# How the period of a 101-stage ring oscillator responds

My process monitor in 65 nm CMOS is a ring of $N$ = 101 identical inverters at a supply $V$ = 1.2 V. I want the sign and size of the change in its period when I alter the supply, one threshold voltage, the pMOS width or the load on one node.

## Period from the two delays

I measure delays between the half-supply crossings of input and output: $t_{PHL}$ for a falling output, $t_{PLH}$ for a rising one. My premises are odd $N$, one travelling transition, and delays that repeat at each passage.

Let node 0 rise. Node 1 then falls, node 2 rises, and so on. Since $N$ is odd, the transition returns to node 0 as a fall, after $(N+1)/2$ falling and $(N-1)/2$ rising steps. The second lap reverses every direction and restores the initial state. Node 0 is therefore high and low for

$$T_H=\frac{N+1}{2}t_{PHL}+\frac{N-1}{2}t_{PLH},\qquad T_L=\frac{N-1}{2}t_{PHL}+\frac{N+1}{2}t_{PLH}.$$

With $t_p=(t_{PHL}+t_{PLH})/2$, their sum is

$$T=N(t_{PHL}+t_{PLH})=2Nt_p,\tag{1}$$

whether or not the delays are equal. Shifting delay from one edge to the other at fixed sum leaves $T$ unchanged and moves the duty cycle, $T_H/T=1/2+(t_{PHL}-t_{PLH})/(2T)$. Each stage falls once and rises once per period, so unequal stages give

$$T=\sum_{i=1}^{N}(t_{PHL,i}+t_{PLH,i}).\tag{2}$$

## A model stage

I assume that a stage switches when its input crosses $V/2$, and that the conducting transistor then carries a constant current until the output reaches the rail. For widths $W_{n,p}$ and threshold magnitudes $V_{tn},V_{tp}<V$, I take the currents and node capacitance as

$$I_{n,p}=j_{n,p}W_{n,p}\left(\frac{V-V_{tn,tp}}{U_0}\right)^a,\qquad C=C_w+c(W_n+W_p).$$

Starting from a rail, the output must move a charge $CV/2$, so

$$t_{PHL}=\frac{CV}{2I_n},\qquad t_{PLH}=\frac{CV}{2I_p}.\tag{3}$$

All the following parameters are assumed, and the numerical results belong to this model:

- Both thresholds are $V_t$ = 0.4 V, and $a$ = 1.3.
- At the reference overdrive $U_0$ = 0.8 V, $j_n$ = 600 µA/µm and $j_p$ = 300 µA/µm.
- The widths are $W_n$ = 0.2 µm and $W_p$ = 0.3 µm.
- The wire load is $C_w$ = 0.4 fF, and $c$ = 2 fF/µm.

These give $C$ = 1.40 fF, $T$ = 1.650 ns and a duty cycle of 49.93 %. The rising edges take a share $w_p=t_{PLH}/(2t_p)$ = 0.571 of the period, the falling edges $w_n=1-w_p$ = 0.429. Differentiating (1) with (3) gives

$$\frac{dT}{T}=\frac{dC}{C}+\frac{dV}{V}-w_n\frac{dI_n}{I_n}-w_p\frac{dI_p}{I_p}.\tag{4}$$

## Predictions

**Supply lowered by 100 mV.** Both the charge and the currents fall. With $U=V-V_t$, (4) gives $d\ln T/d\ln V=1-aV/U$ = −0.950. The currents fall by the larger fraction, so I expect a period longer by about 7.92 %.

**One threshold raised by 40 mV in every stage.** One current falls and one kind of edge slows. To first order $\Delta T/T=w_{n,p}\,a\,\Delta V_t/U$, an increase of 3.71 % for the pMOS threshold and 2.79 % for the nMOS threshold. The ring responds more strongly to the transistor that makes the slower edge.

**pMOS width doubled.** The pull-up strengthens, but the load grows too. The pMOS share of the load is $s=cW_p/C$ = 0.429, so (4) gives $d\ln T/d\ln W_p=s-w_p$ = −0.143: a slight widening shortens the period. For a finite width factor $m$, I multiply the load factor by the drive factor:

$$\frac{T'}{T}=(1-s+sm)\left(w_n+\frac{w_p}{m}\right)=1+sw_n(m-1)\left(1-\frac{m_0}{m}\right),\tag{5}$$

where $m_0=w_p(1-s)/(sw_n)$ = 1.78. The period is least at $m=\sqrt{m_0}$ = 1.33 and regains its starting value at $m_0$. Doubling overshoots $m_0$, so I predict an increase of 2.04 %, opposite in sign to the initial slope.

Compared with its tangent at $m=1$, $\Delta T/T=(s-w_p)(m-1)$, the full result (5) agrees only for small changes of width, as the plot shows with the supply, thresholds and $W_n$ held fixed and $W_p$ = 0.3 µm at $m=1$. While the tangent keeps falling, the period shortens by at most 2.04 %, at $m=\sqrt{m_0}$. Beyond that the added load outweighs the added drive, and the curve rises through zero at $m_0$.

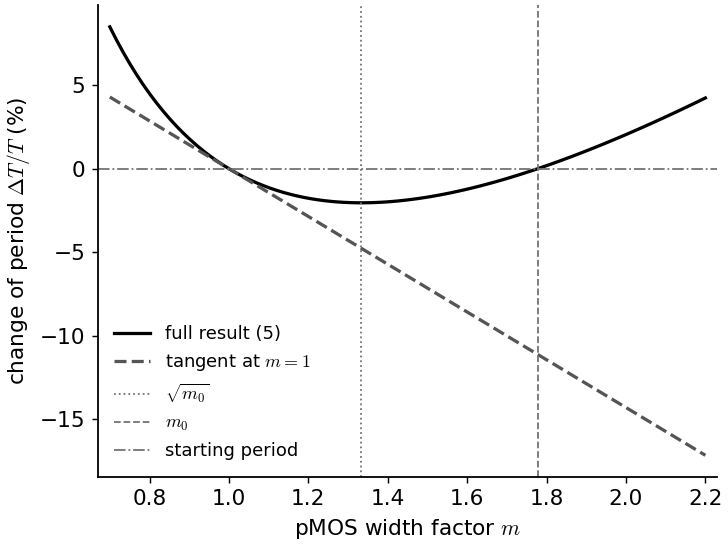

**An extra $C_x$ = 5 fF on one node.** One term of (2) grows by the factor $1+C_x/C$. That term was $1/N$ of the period, so I expect an increase $\Delta T/T=C_x/(NC)$ = 3.54 %.

## Calculation

I now recompute the delays from (3) and the period from (1), or from (2) for the last row, whose delays are those of the loaded stage.

| Change | $t_{PHL}$ (ps) | $t_{PLH}$ (ps) | $T$ (ns) | Predicted $\Delta T/T$ (%) | Calculated $\Delta T/T$ (%) |
|---|---|---|---|---|---|
| None | 7 | 9.33 | 1.650 | 0 | 0 |
| Lower supply | 7.63 | 10.2 | 1.799 | +7.92 | +9.04 |
| Higher pMOS threshold | 7 | 9.98 | 1.715 | +3.71 | +3.94 |
| Higher nMOS threshold | 7.48 | 9.33 | 1.698 | +2.79 | +2.96 |
| Doubled pMOS width | 10 | 6.67 | 1.683 | +2.04 | +2.04 |
| One loaded node | 32 | 42.7 | 1.708 | +3.54 | +3.54 |

Equation (3) requires each output to reach its rail before switching again. A full swing takes twice the delay, at most 85.3 ps in these cases. Each half-cycle lasts at least $N$ times the shortest delay, 673 ps, so the premise holds.

The width and load predictions match because I did not linearise them. The supply and threshold predictions fall short because they follow tangents to convex curves: the delays vary as $U^{1-a}+V_tU^{-a}$ with supply and as $U^{-a}$ with threshold, both convex for $a>1$.

Finally, an extra 5.57 fF on one node lengthens the period as much as the 40 mV shift of every pMOS threshold. From a single period reading I therefore cannot tell that local load from the ring-wide threshold shift.